THE ACTION OF A SLOWLY SHORTENED PENDULUM

Problem

A wafer carrier hanging from an overhead hoist is modelled as a point mass m on a massless cord that does not stretch. The point of suspension is fixed, and the mass swings in one vertical plane without friction. The hoist draws in the cord at constant speed v, so the free length is l(t) = l_i − vt. The following values are assumed parameters of this model, and all results are the model's:

  mass: m = 10 kg
  gravitational acceleration: g = 9.8 m/s²
  initial length: l_i = 4 m
  final length: l_f = 1 m
  hoisting speed: v = 0.05 m/s

At t = 0 the cord is already being drawn in, and the mass is at a turning point of its swing, at the angle a_i = 0.05 rad from the vertical.

(a) Show that the action J = ∮ p dq of a one-dimensional periodic motion is conserved when a parameter of the motion changes slowly.

(b) In the small-angle model, find the final amplitude, the final swing energy and the work done by the hoist.

(c) In the same model, bound the change of J at the given hoisting speed, and compare the bound with the solution of the equation of motion.

(d) Find the final amplitude in the limit of slow hoisting for a large initial swing, a_i = 0.4 rad, without the small-angle approximation.

(e) Find the quantum number and the level spacing that correspond to the motion in (b).

Conventions: angles are in radians, and the subscripts i and f mark initial and final values. The action is the full integral over one cycle, with no factor 1/(2π). Since J denotes the action, energies are written in N·m and actions in N·m·s.

Solution

(a) Conservation of the action

Take a Hamiltonian H(q, p, λ) = ½p²/M + U, with coordinate q and momentum p. The inertia M and the potential U(q) depend smoothly on a parameter λ. Suppose that at each fixed λ the motion runs between two turning points with a finite period T, and that this remains so throughout the process. "Slow" means that λ follows a given smooth course, stretched over a time long compared with T.

Let E be the instantaneous value of H. Hamilton's equations, dq/dt = ∂H/∂p and dp/dt = −∂H/∂q, make the contributions of q and p to dE/dt cancel, which leaves

  dE/dt = (∂H/∂λ) dλ/dt.  (1)

At each instant, E and λ select a frozen orbit: the periodic motion that would follow if λ stopped changing. Solving H(q, p, λ) = E for the momentum gives p(q; E, λ), and the action J(E, λ) = ∮ p dq is the area that this orbit encloses in the (q, p) plane.

Differentiating H(q, p, λ) = E at fixed q, first with respect to E and then with respect to λ, gives

  ∂p/∂E = 1/(∂H/∂p),
  ∂p/∂λ = −(∂H/∂λ)/(∂H/∂p).

On the frozen orbit dq/(∂H/∂p) is the time element dt. The movement of the turning points adds nothing to the derivatives of J, because the integrand p vanishes there. Therefore

  ∂J/∂E = ∮ dt = T,  (2)

  ∂J/∂λ = −∮ (∂H/∂λ) dt = −T⟨∂H/∂λ⟩,  (3)

where ⟨…⟩ is the time average over the frozen orbit. Equation (2) says that dE/dJ = 1/T at fixed λ. The chain rule with (1), (2) and (3) gives the rate of change of J along the actual motion:

  dJ/dt = T (∂H/∂λ − ⟨∂H/∂λ⟩) dλ/dt.  (4)

The right side already contains one factor dλ/dt. To first order in that rate we may therefore evaluate the rest on the frozen orbit and hold dλ/dt constant for one period. The bracket then averages to zero, and the averages over a period are

  ⟨dE/dt⟩ = ⟨∂H/∂λ⟩ dλ/dt,  ⟨dJ/dt⟩ = 0.  (5)

The net change of J in one period is thus of second order in the rate. A fixed total change of λ takes a number of periods inversely proportional to the rate, so the accumulated change of J is at most of first order and vanishes in the slow limit. The action is an adiabatic invariant, the Ehrenfest invariant. The energy changes at first order in each period, so its accumulated change can remain finite however slow the process is.

(b) Small swings

Let θ be the angle of the cord from the vertical. With the height measured from the point of suspension, the Lagrangian is

  ½ml²(dθ/dt)² + ½mv² + mgl cos θ.

The terms ½mv² and mgl are prescribed functions of time and do not enter the equation for θ, so we subtract them. The momentum conjugate to θ is the angular momentum p = ml² dθ/dt, and the Hamiltonian is

  H = K + U,  K = p²/(2ml²),  U = mgl(1 − cos θ).  (6)

Its value E is the swing energy, and the slow parameter is λ = l, with dl/dt = −v. Differentiating at fixed θ and p gives

  ∂H/∂l = U/l − 2(K/l).  (7)

At constant v the radial equation of motion gives the tension of the cord as

  F = mg cos θ + ml(dθ/dt)² = mg − ∂H/∂l.  (8)

By (1), the swing therefore gains energy at the rate (F − mg)v: it is fed by the part of the tension that exceeds the weight.

The small-angle model replaces U by ½mglθ². The frozen motion is then harmonic, with angular frequency ω = √(g/l), period T = 2π/ω and energy E = ½mgla², where a is the angular amplitude. Its orbit is an ellipse with semi-axes a and ml²ωa, of area

  J = πm√(gl³) a² = 2πE/ω = ET.  (9)

Holding J constant gives

  a_f = a_i (l_i/l_f)^(3/4),  E_f = E_i (l_i/l_f)^(1/2).  (10)

The averaged energy equation leads to the same law. For harmonic motion ⟨K⟩ = ⟨U⟩ = E/2, so (7) gives ⟨∂H/∂l⟩ = −E/(2l). Equation (5) becomes dE/E = −dl/(2l), whose integral is E√l = constant.

The initial values are

  E_i = ½ × 10 kg × 9.8 m/s² × 4 m × (0.05)² = 0.490 N·m,

  T_i = 2π√(4 m / 9.8 m/s²) = 4.01 s,

  J_i = 0.490 N·m × 4.01 s = 1.97 N·m·s.

The lift takes (l_i − l_f)/v = 60 s, and the length ratio is l_i/l_f = 4. Equation (10) gives

  a_f = 0.05 rad × 2.83 = 0.141 rad,

  E_f = 0.490 N·m × 2 = 0.980 N·m.

The final period is T_f = 2.01 s, and the product E_f T_f = 1.97 N·m·s reproduces J_i.

The horizontal amplitude is la in this model and varies as l^(1/4). It falls from 0.200 m to 0.141 m, although the angle grows. The peak swing speed lωa varies as l^(−1/4) and rises from 0.313 m/s to 0.443 m/s.

The work of the hoist is W = ∫ Fv dt. By (8) and (1),

  W = mg(l_i − l_f) + (E_f − E_i)
    = 294.00 N·m + 0.49 N·m = 294.49 N·m.

The first term lifts the weight, and the second goes into the swing.

(c) The change of J at finite speed

Define the dimensionless rate

  ε = v/(ωl) = v/√(gl).

The fraction of the length drawn in during one frozen period is vT/l = 2πε. The rate ε grows during the lift, from ε_i = 0.00799 to ε_f = 0.0160.

We now use (4) without averaging. With (7), ⟨∂H/∂l⟩ = −(K + U)/(2l) and dl/dt = −v, it reads

  dJ/dt = 3πε(K − U).

In the small-angle model Hamilton's equations give d(pθ)/dt = 2(K − U). With the abbreviation b = 3ε/4, it follows that

  dJ/dt = 2πb d(pθ)/dt.  (11)

Introduce the corrected action

  J* = J − 2πb pθ = J(1 − bs),  where s = 2πpθ/J.

The inequality E = K + U ≥ 2√(KU) = ω|pθ|, together with (9), shows that |s| ≤ 1. Differentiating J* and using (11) gives

  dJ*/dt = −2πpθ db/dt = −Js db/dt.

Since b increases and stays below 1 during this lift,

  |d(ln J*)/dt| ≤ (db/dt)/(1 − b).

Integration places J*_f/J*_i between (1 − b_f)/(1 − b_i) and its reciprocal. The motion starts with p = 0, so J*_i = J_i, and at the end J_f = J*_f/(1 − b_f s_f). Taking the extreme values s_f = ±1 gives

  (1 − b_f)/[(1 − b_i)(1 + b_f)] ≤ J_f/J_i ≤ (1 − b_i)/(1 − b_f)².  (12)

Both limits tend to 1 as v → 0, which proves the invariance for this model with an explicit error bound. With b_i = 0.00599 and b_f = 0.0120,

  0.9822 ≤ J_f/J_i ≤ 1.0183.

At a given length the amplitude of the frozen orbit is proportional to √J. The final amplitude therefore lies between 0.1402 rad and 0.1427 rad.

For the comparison, the equation of motion is d(l² dθ/dt)/dt = −glθ. Change to the variable z = 2/ε = 2√(gl)/v, for which dz/dt = −ω. The equation becomes

  d²θ/dz² + (3/z) dθ/dz + θ = 0.

Its solution is θ = Z₁(z)/z, where Z_ν is a fixed linear combination of the Bessel functions J_ν and Y_ν of order ν. (A J with the subscript ν or a numerical subscript is a Bessel function.) The identity d(Z₁/z)/dz = −Z₂/z gives dθ/dt = ωZ₂/z. The start at a turning point requires Z₂(z_i) = 0, so, up to a constant factor,

  Z_ν(z) = Y₂(z_i) J_ν(z) − J₂(z_i) Y_ν(z).

The amplitude of the frozen orbit obeys a² = θ² + (dθ/dt)²/ω², and l^(3/2) is proportional to z³. By (9) the action is then proportional to z(Z₁² + Z₂²), and

  J_f/J_i = z_f [Z₁(z_f)² + Z₂(z_f)²] / [z_i Z₁(z_i)²].  (13)

Here z_i = 250.4 and z_f = 125.2, and the lift spans ∫ ω dt/(2π) = (z_i − z_f)/(2π) = 19.9 periods. Equation (13) gives J_f/J_i = 1.0094, inside the interval (12). The final amplitude is 0.1421 rad, against 0.1414 rad from (10). The action has changed by 0.94 %, while the swing energy has risen by 102 %.

The action oscillates about its initial value, twice per swing, and stays between the limits (12) wherever the lift ends. The plot shows these limits and the solution (13) against the length l_f reached from l_i = 4 m, at the higher speed v = 0.50 m/s, for which the oscillations are fewer and larger. The lift runs from right to left, and both the oscillation and the interval widen as the cord shortens and ε grows.

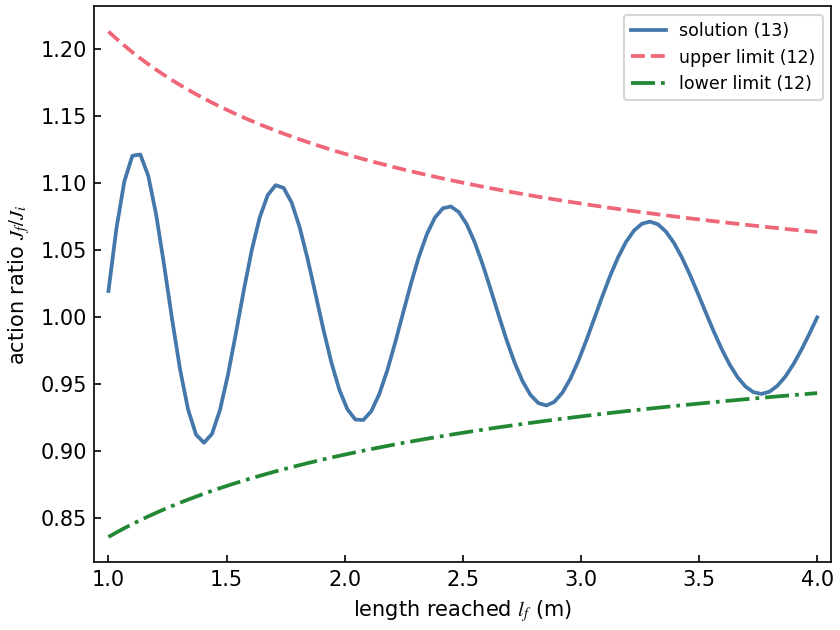

(d) Large swings

Part (a) does not require harmonic motion, so it applies to the full Hamiltonian (6). Put μ = sin²(a/2). Then E = 2mglμ, and on the frozen orbit

  |p| = 2√(m²gl³) √(μ − sin²(θ/2)).

The action is four times the integral of |p| from θ = 0 to θ = a. The substitution sin(θ/2) = √μ sin u gives

  J = 16√(m²gl³) G(μ),  (14)

  G(μ) = μ ∫ cos²u du/√(1 − μ sin²u) = Ee(μ) − (1 − μ)Ke(μ).

The integral runs from u = 0 to π/2. The complete elliptic integrals Ke(μ) and Ee(μ) are the integrals of (1 − μ sin²u)^(−1/2) and (1 − μ sin²u)^(1/2) over the same range. The same substitution in T = ∮ ml² dθ/p gives

  T = 4√(l/g) Ke(μ).

Since dG/dμ = Ke(μ)/2, differentiating (14) with respect to E returns this period, as (2) requires.

Conservation of J now means

  G(μ_f) = (l_i/l_f)^(3/2) G(μ_i).  (15)

For a_i = 0.4 rad we have μ_i = 0.0395 and G(μ_i) = 0.0312, so J = 125 N·m·s. Equation (15) requires G(μ_f) = 0.249. The function G increases with μ, so the root is unique, and numerical solution gives

  μ_f = 0.304,  a_f = arccos(1 − 2μ_f) = 1.17 rad.

This is larger than the 1.13 rad that the small-angle law (10) would give. The swing energy rises from 30.9 N·m to 59.6 N·m, and the period falls from 4.05 s to 2.19 s.

By (14) the amplitude grows steadily as l decreases, and its final value is below π/2. The tension (8) therefore stays positive and the period stays finite, so the cord remains taut and the premise of part (a) holds throughout the lift.

(e) Quantum number and level spacing

Quantize the small-angle Hamiltonian with p = −iħ ∂/∂θ, where ħ = h/(2π), h is Planck's constant and θ ranges over the whole real line. The result is a harmonic oscillator with levels

  Eₙ = (n + ½)ħω,  n = 0, 1, 2, …

Inserting these energies in (9) gives

  J = (n + ½)h.  (16)

The levels are non-degenerate and are separated by the gap ħω, which stays open during the lift. By the quantum adiabatic theorem, a system that starts in level n remains in the instantaneous level n in the limit of slow change. Its energy then follows ω, so dEₙ/dl = −Eₙ/(2l), which is the classical law found in (b). Through (16), conservation of J is the classical image of conservation of n.

For an anharmonic well with two smooth turning points, (16) is the semiclassical Bohr–Sommerfeld rule, and neighbouring levels differ in action by h. If T changes little from one level to the next, (2) gives the spacing

  Eₙ₊₁ − Eₙ ≈ h dE/dJ = h/T.

In the small-angle model T does not depend on E, and h/T equals ħω.

For the motion in (b),

  n = J_i/h − ½ = (1.97 N·m·s)/(6.63 × 10⁻³⁴ N·m·s) − ½ = 2.97 × 10³³.

The level spacing grows from h/T_i = 1.65 × 10⁻³⁴ N·m to h/T_f = 3.30 × 10⁻³⁴ N·m, a factor of 2. This equals the ratio E_f/E_i from (10): in the slow limit the hoist raises the swing energy by widening the level spacing at constant n.